# Read-noise bias of a one-bit sensor and its zero at unit exposure

A jot is a pixel that delivers one bit per frame: 1 if its read-out signal exceeds a threshold and 0 otherwise. The exposure is inferred from the fraction of ones among many such bits. Read noise turns some empty jots into ones and some occupied jots into zeros. The two kinds of error shift the inferred exposure in opposite directions, and their net effect is the bias derived here.

## Statement

### Premises

Signals are referred to the input and counted in electrons, so that exposure, noise and threshold are pure numbers.

- **P1. Poisson charge.** The number $k$ of photoelectrons that a jot collects in one frame follows a Poisson distribution with mean $H\ge 0$, called the exposure. The jot is empty at the start of the frame and collects no other charge.
- **P2. Gaussian read noise.** The charge is read linearly, without avalanche multiplication. The signal is $U=k+n$, where the noise $n$ is independent of $k$ and Gaussian, with mean zero and root-mean-square (rms) value $s>0$.
- **P3. Midpoint threshold.** The bit is 1 if $U>1/2$ and 0 otherwise.
- **P4. Independent bits.** The exposure is estimated from $N$ independent bits, all with the same $H$ and $s$.

### Definitions

The **bit density** $D$ is the probability that a bit is 1. The observed fraction of ones among the $N$ bits is $\hat D$. The **uncorrected estimate** of the exposure is

$$\hat H=-\ln(1-\hat D), \tag{1}$$

which inverts the response of a noise-free jot. Its **bias** is the offset that remains as $N\to\infty$:

$$b=\lim_{N\to\infty}\hat H-H. \tag{2}$$

The effect of the noise is described by the one-sided error probabilities

$$\varepsilon_k=\frac12\operatorname{erfc}\!\left(\frac{2k-1}{\sqrt8\,s}\right)\quad(k\ge1),\qquad \varepsilon\equiv\varepsilon_1=\frac12\operatorname{erfc}\!\left(\frac{1}{\sqrt8\,s}\right), \tag{3}$$

where $\operatorname{erfc}w=(2/\sqrt\pi)\int_w^\infty \mathrm e^{-v^2}\,dv$ and $\mathrm e$ is the base of the natural logarithm. The **nearest-level approximation**, marked by the subscript nl, keeps the errors of the two charge levels next to the threshold, $k=0$ and $k=1$, and sets $\varepsilon_k=0$ for $k\ge2$.

### Result

**(a) Bit density.** In the nearest-level approximation,

$$D_{\rm nl}=1-\mathrm e^{-H}+\varepsilon\,(1-H)\,\mathrm e^{-H}. \tag{4}$$

**(b) Bias.** In the same approximation, at fixed $H$,

$$b_{\rm nl}=-\ln\bigl[1-\varepsilon(1-H)\bigr]=\varepsilon\,(1-H)+O(\varepsilon^2). \tag{5}$$

This bias is positive for $H<1$, negative for $H>1$ and zero at $H=1$, whatever the value of $s$.

**(c) Error bounds.** With all charge levels included, the bit density and the bias obey

$$0\le D_{\rm nl}-D\le\varepsilon_2\bigl[1-(1+H)\,\mathrm e^{-H}\bigr], \tag{6}$$

$$-\frac{\varepsilon_2\,(\mathrm e^{H}-1-H)}{1-\varepsilon}\;\le\; b-\varepsilon(1-H)\;\le\;\frac{\varepsilon^2(1-H)^2}{2(1-\varepsilon)}. \tag{7}$$

**(d) Position of the zero.** With all charge levels included, $b$ has a single zero $H_0$. It lies below unit exposure, at a distance bounded by

$$0<1-H_0<(\mathrm e-2)\,\frac{\varepsilon_2}{\varepsilon}<(\mathrm e-2)\,\mathrm e^{-1/s^2}. \tag{8}$$

As $s\to0$, the distance $1-H_0$ is asymptotic to $\varepsilon_2/(2\varepsilon)$.

Statements (c) and (d) hold for every $s>0$, and (c) for every $H\ge0$, under premises P1 to P4.

## Proof

### Step 1. The noise-free response

By P1, the probability of collecting $k$ electrons is

$$p_k=\frac{H^k}{k!}\,\mathrm e^{-H},\qquad k=0,1,2,\dots$$

Without noise the signal equals $k$, and by P3 the bit is 1 for every $k\ge1$. The ideal bit density is therefore

$$D_{\rm id}=1-p_0=1-\mathrm e^{-H}.$$

Solving for the exposure gives $H=-\ln(1-D_{\rm id})$. Replacing the probability by the observed fraction gives the estimate (1). It is called uncorrected because it contains no allowance for $s$.

### Step 2. The error probability of each charge level

Let $\phi(t)=\mathrm e^{-t^2/2}/\sqrt{2\pi}$ be the standard normal density. The substitution $t=\sqrt2\,v$ expresses its upper tail through the complementary error function:

$$Q(z)=\int_z^\infty\phi(t)\,dt=\frac12\operatorname{erfc}\frac{z}{\sqrt2}.$$

The function $Q$ is positive and strictly decreasing, with $Q(0)=1/2$. By P2, the ratio $n/s$ has the density $\phi$ for each value of $k$.

An empty jot gives a false one when the noise exceeds the threshold:

$$P(1\mid 0)=P\!\left(n>\tfrac12\right)=Q\!\left(\frac1{2s}\right)=\frac12\operatorname{erfc}\!\left(\frac1{2\sqrt2\,s}\right)=\varepsilon .$$

A jot holding $k\ge1$ electrons gives a false zero when $k+n\le1/2$, that is, when $n\le-(k-1/2)$. Since $\phi$ is even, this lower tail equals the upper tail beyond $k-1/2$:

$$P(0\mid k)=Q\!\left(\frac{2k-1}{2s}\right)=\varepsilon_k .$$

For $k=1$ the argument of $Q$ is again $1/(2s)$. Hence

$$P(1\mid0)=P(0\mid1)=\varepsilon. \tag{9}$$

This equality rests on two premises: the noise is symmetric and has the same width at both levels (P2), and the threshold lies halfway between them (P3). Because $Q$ decreases, the probabilities are ordered as $1/2>\varepsilon>\varepsilon_2>\varepsilon_3>\dots>0$.

### Step 3. The sum over charge levels

By the law of total probability, the probability of a zero is the sum of $p_k\,P(0\mid k)$ over all $k$. An empty jot gives a zero with probability $1-\varepsilon$, so

$$1-D=(1-\varepsilon)\,p_0+\varepsilon\,p_1+\sum_{k=2}^\infty\varepsilon_k\,p_k .$$

Insert the Poisson probabilities and take out their common factor $\mathrm e^{-H}$:

$$1-D=\mathrm e^{-H}\bigl[1-\varepsilon(1-H)+R(H)\bigr],\qquad R(H)=\sum_{k=2}^\infty\varepsilon_k\frac{H^k}{k!}. \tag{10}$$

The series $R$ converges for every $H$, since its terms are bounded by those of the exponential series. It collects the false zeros of jots that hold two or more electrons.

The nearest-level approximation sets $R=0$. Equation (10) then becomes

$$D_{\rm nl}=\bigl(1-\mathrm e^{-H}\bigr)+\varepsilon\,\mathrm e^{-H}-\varepsilon H\,\mathrm e^{-H}. \tag{11}$$

The first term is the ideal density. The second, $\varepsilon p_0$, adds the false ones from empty jots. The third, $\varepsilon p_1$, removes the false zeros from jots with one electron. Combining the last two terms gives (4) and proves (a).

### Step 4. The size of the omitted levels

Every term of $R$ is non-negative, and $\varepsilon_k\le\varepsilon_2$ for $k\ge2$. Therefore

$$0\le R(H)\le\varepsilon_2\sum_{k=2}^\infty\frac{H^k}{k!}=\varepsilon_2\,(\mathrm e^H-1-H). \tag{12}$$

By (10) and (11), $D_{\rm nl}-D=\mathrm e^{-H}R$. Multiplying (12) by $\mathrm e^{-H}$ proves (6). The bracket in (6) is the probability of collecting two or more electrons, so the error of $D_{\rm nl}$ is less than $\varepsilon_2$ at every exposure.

To compare successive error probabilities, shift the integration variable in the tail integral by $a>0$. Expanding the square in the exponent gives $\phi(t+a)=\phi(t)\,\mathrm e^{-at-a^2/2}$. Inside the range of integration $t>z$, so $\mathrm e^{-at}<\mathrm e^{-az}$ and

$$Q(z+a)=\int_z^\infty\phi(t)\,\mathrm e^{-at-a^2/2}\,dt<\mathrm e^{-az-a^2/2}\,Q(z).$$

Choose $z=(2k-1)/(2s)$ and $a=1/s$, so that $Q(z)=\varepsilon_k$ and $Q(z+a)=\varepsilon_{k+1}$. The exponent contains

$$az+\frac{a^2}{2}=\frac{2k-1}{2s^2}+\frac1{2s^2}=\frac{k}{s^2},$$

and thus

$$\varepsilon_{k+1}<\varepsilon_k\,\mathrm e^{-k/s^2}. \tag{13}$$

In particular, the first omitted probability $\varepsilon_2$ is smaller than $\varepsilon\,\mathrm e^{-1/s^2}$.

### Step 5. From bit density to bias

By P4, $\hat D$ is the mean of $N$ independent variables, each equal to 1 with probability $D$ and to 0 otherwise. The strong law of large numbers gives $\hat D\to D$ with probability one. Equation (10) shows that $1-D\ge(1-\varepsilon)\,\mathrm e^{-H}>0$, so the function in (1) is continuous at $D$, and

$$\lim_{N\to\infty}\hat H=-\ln(1-D).$$

At finite $N$ all bits are 1 with the nonzero probability $D^N$, and (1) is then infinite. For this reason (2) defines the bias through the limit instead of an expectation value.

The logarithm turns the product in (10) into a sum:

$$-\ln(1-D)=H-\ln\bigl[1-\varepsilon(1-H)+R(H)\bigr].$$

Subtracting $H$ and introducing the abbreviation $x$ gives

$$b=-\ln\bigl[1-x+R(H)\bigr],\qquad x=\varepsilon(1-H). \tag{14}$$

Since $H\ge0$, we have $x\le\varepsilon<1/2$, and the argument of the logarithm is positive. Setting $R=0$ gives $b_{\rm nl}=-\ln(1-x)$. For $|x|<1$ its Taylor series is

$$b_{\rm nl}=\varepsilon(1-H)+\tfrac12\,\varepsilon^2(1-H)^2+\dots,$$

which establishes (5). The factor $\mathrm e^{-H}$ in the density error of (4) is absent from the bias because it cancels against the slope $dD_{\rm id}/dH=\mathrm e^{-H}$ of the response that is being inverted.

### Step 6. The error of the linear form

Two operations lead from $b$ to $x$: dropping $R$ and linearising the logarithm. They can be bounded separately.

For the first, (14) gives

$$b_{\rm nl}-b=\ln\!\left(1+\frac{R}{1-x}\right).$$

For $w\ge0$ one has $0\le\ln(1+w)\le w$. With $1-x\ge1-\varepsilon$ and the bound (12), it follows that

$$0\le b_{\rm nl}-b\le\frac{\varepsilon_2\,(\mathrm e^H-1-H)}{1-\varepsilon}. \tag{15}$$

For the second, the function $-\ln(1-x)-x$ vanishes at $x=0$ and has the derivative $x/(1-x)$. Hence

$$b_{\rm nl}-x=\int_0^x\frac{t}{1-t}\,dt .$$

For $x>0$ the integrand is positive. For $x<0$ the integrand is negative and the integration runs backwards, so the integral is positive again. In both cases $1-t\ge1-\varepsilon$ along the path, and $\int_0^x t\,dt=x^2/2$. Therefore

$$0\le b_{\rm nl}-x\le\frac{x^2}{2(1-\varepsilon)}. \tag{16}$$

Now write $b-x=(b_{\rm nl}-x)-(b_{\rm nl}-b)$. Both brackets are non-negative, so the difference is at most the upper bound in (16) and at least the negative of the upper bound in (15). This is (7), which completes the proof of (c).

### Step 7. The zero at unit exposure

The function $-\ln(1-x)$ increases strictly with $x$ and vanishes at $x=0$. Thus $b_{\rm nl}$ has the sign of $x$, which is the sign of $1-H$ because $\varepsilon>0$. It vanishes at $H=1$ to all orders in $\varepsilon$. This completes the proof of (b).

The cancellation can be read from (11), written as

$$D_{\rm nl}-D_{\rm id}=\varepsilon\,(p_0-p_1),\qquad \frac{p_1}{p_0}=H.$$

By (9), empty jots and jots with one electron are misread with the same probability, so the more populated of the two levels decides the sign. At $H=1$ the two populations are equal, and the false ones balance the false zeros. Consequently the curves $D_{\rm nl}(H)$ for all values of $s$ pass through one point, $H=1$ and $D_{\rm nl}=1-1/\mathrm e$.

The individual errors persist at this point. In the nearest-level approximation a bit differs from its noise-free value with probability $\varepsilon(p_0+p_1)$, which equals $2\varepsilon/\mathrm e$ at unit exposure.

### Step 8. The zero with all levels included

By (14), $b$ has the sign of

$$g(H)=\varepsilon(1-H)-R(H).$$

The power series $R$ has positive coefficients and increases with $H$, so $g$ is continuous and strictly decreasing. Its values at the ends of the unit interval are $g(0)=\varepsilon>0$ and $g(1)=-R(1)<0$. By the intermediate value theorem and monotonicity, $g$ has a single zero $H_0$, with $0<H_0<1$. At this zero,

$$1-H_0=\frac{R(H_0)}{\varepsilon}. \tag{17}$$

From (12), $R(H_0)<R(1)\le(\mathrm e-2)\,\varepsilon_2$. Inserting this in (17), and then using (13) with $k=1$, proves (8).

For the asymptotic form, bound $R(H_0)$ from below by its first term, $\varepsilon_2H_0^2/2$. Bound it from above by putting $H=1$ and replacing $\varepsilon_k$ by $\varepsilon_3$ for all $k\ge3$, which gives $\varepsilon_2/2+(\mathrm e-5/2)\,\varepsilon_3$. Dividing (17) by $\varepsilon_2/(2\varepsilon)$ then yields

$$H_0^2<\frac{1-H_0}{\varepsilon_2/(2\varepsilon)}<1+(2\mathrm e-5)\,\frac{\varepsilon_3}{\varepsilon_2}.$$

As $s\to0$, the left side tends to 1 by (8), and the right side tends to 1 by (13) with $k=2$. The ratio in the middle therefore tends to 1, which completes the proof of (d).

## Consequences

### Removing the first-order bias

At $H=0$, equation (10) gives $D=\varepsilon$. Under P1 the bit density in the dark thus determines $\varepsilon$, and the uncorrected estimate tends there to $-\ln(1-\varepsilon)$ instead of zero. The relative bias $b/H$ accordingly grows without bound as $H\to0$.

With $\varepsilon$ known, the linear relation $\hat H\approx H+\varepsilon(1-H)$ can be solved for the exposure. This defines the corrected estimate

$$\hat H_{\rm c}=\frac{\hat H-\varepsilon}{1-\varepsilon}. \tag{18}$$

Since $\hat H\to H+b$ and $H+b-\varepsilon=(1-\varepsilon)H+b-\varepsilon(1-H)$, its remaining bias is

$$\lim_{N\to\infty}\hat H_{\rm c}-H=\frac{b-\varepsilon(1-H)}{1-\varepsilon}.$$

This remainder lies between the two bounds of (7), each divided by $1-\varepsilon$.

### Bias compared with statistical scatter

By P4, the variance of $\hat D$ is $D(1-D)/N$, and by the central limit theorem $\hat D$ is asymptotically normal. The function in (1) is differentiable at $D$, with slope $1/(1-D)$. By the delta method, $\hat H$ is then asymptotically normal about $H+b$, with the standard deviation

$$\sigma=\frac1{1-D}\sqrt{\frac{D(1-D)}{N}}=\sqrt{\frac{D}{N(1-D)}}. \tag{19}$$

The scatter falls as $N^{-1/2}$, whereas $b$ does not depend on $N$. At any exposure other than $H_0$, the magnitude $|b|$ of the bias therefore exceeds $\sigma$ once $N$ is large enough. The linear map (18) changes the scatter to $\sigma/(1-\varepsilon)$.

### Dependence of the zero on the threshold

Replace the threshold $1/2$ in P3 by a value $\theta$ between 0 and 1. Step 2 then gives a false-one probability $\varepsilon_+=Q(\theta/s)$ for an empty jot and a false-zero probability $\varepsilon_-=Q\bigl((1-\theta)/s\bigr)$ for a jot with one electron. Repeating Steps 3 and 5 in the nearest-level approximation gives

$$b_{\rm nl}=-\ln\bigl(1-\varepsilon_++\varepsilon_-H\bigr),$$

which vanishes at $H_\theta=\varepsilon_+/\varepsilon_-$. Raising $\theta$ lowers $\varepsilon_+$ and raises $\varepsilon_-$, so $H_\theta$ decreases strictly and passes through 1 at $\theta=1/2$. The midpoint is thus the one threshold that places the nearest-level zero at unit exposure.

Because $Q'=-\phi$, the numerator and the denominator of $H_\theta$ each contribute $-\phi\bigl(1/(2s)\bigr)/(s\varepsilon)$ to its logarithmic derivative at the midpoint. Their sum is

$$\left.\frac{d\ln H_\theta}{d\theta}\right|_{\theta=1/2}=-\sqrt{\frac2\pi}\;\frac{\mathrm e^{-1/(8s^2)}}{s\,\varepsilon}. \tag{20}$$

## Numerical illustration

Take a model jot that obeys P1 to P4, with a read noise of $s$ = 0.30 electron rms, at an exposure of $H$ = 0.1 electron per frame. Equation (3) gives $\varepsilon$ = 0.04779 and $\varepsilon_2$ = 2.87 × 10⁻⁷. The nearest-level formulas then give the following values.

| Quantity | Formula | Value |
|---|---|---|
| Ideal bit density | $1-\mathrm e^{-H}$ | 0.09516 |
| False ones per bit | $\varepsilon\,\mathrm e^{-H}$ | 0.04324 |
| False zeros per bit | $\varepsilon H\,\mathrm e^{-H}$ | 0.00432 |
| Bit density with noise | $D_{\rm nl}$, equation (4) | 0.13408 |
| Limit of the uncorrected estimate | $-\ln(1-D_{\rm nl})$ | 0.14396 |
| Bias | $b_{\rm nl}$, equation (5) | 0.04396 |
| Linear form of the bias | $\varepsilon(1-H)$ | 0.04301 |

False ones outnumber false zeros by the factor $1/H$, and the uncorrected estimate is too high by 44.0 percent. The linear form falls short of $b_{\rm nl}$ by 9.52 × 10⁻⁴, within the bound of 9.71 × 10⁻⁴ set by (16). Including the levels $k\ge2$ lowers the bit density by 1.30 × 10⁻⁹ and the bias by 1.50 × 10⁻⁹, within the bounds of 1.34 × 10⁻⁹ and 1.56 × 10⁻⁹ set by (6) and (15).

For $N$ = 10000 bits, equation (19) gives a scatter of $\sigma$ = 0.00393, so the bias is 11.2 times the scatter. The corrected estimate (18) tends to 0.10100. Its remaining bias, 1.0 percent of the exposure, is smaller than its scatter of 4.1 percent of the exposure.

For the same jot, equation (17) places the zero of the bias at $1-H_0$ = 3.00 × 10⁻⁶, below the bound $(\mathrm e-2)\,\varepsilon_2/\varepsilon$ = 4.31 × 10⁻⁶ of (8). By (20), the logarithm of the nearest-level zero changes with the threshold at a rate of −13.9 per electron. With the threshold at the midpoint, the bias of 0.0440 electron at $H$ = 0.1 falls at $H=1$ to $-\ln[1+R(1)]$ = −1.43 × 10⁻⁷ electron, all of which comes from jots holding two or more electrons.

The bias falls almost linearly with exposure and changes sign very close to $H=1$ for each read noise shown, although its size elsewhere grows steeply with $s$. The curves give $b$ from (14), with the higher charge levels included and the threshold at the midpoint, for the model jot with $s$ = 0.30 electron rms and for three other noise values. The linear form $\varepsilon(1-H)$, drawn for the largest noise, lies slightly below the full result toward both ends of the range.

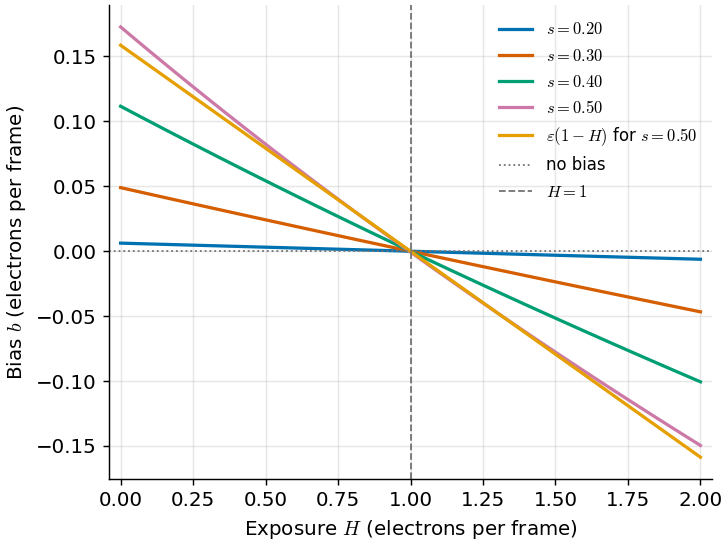

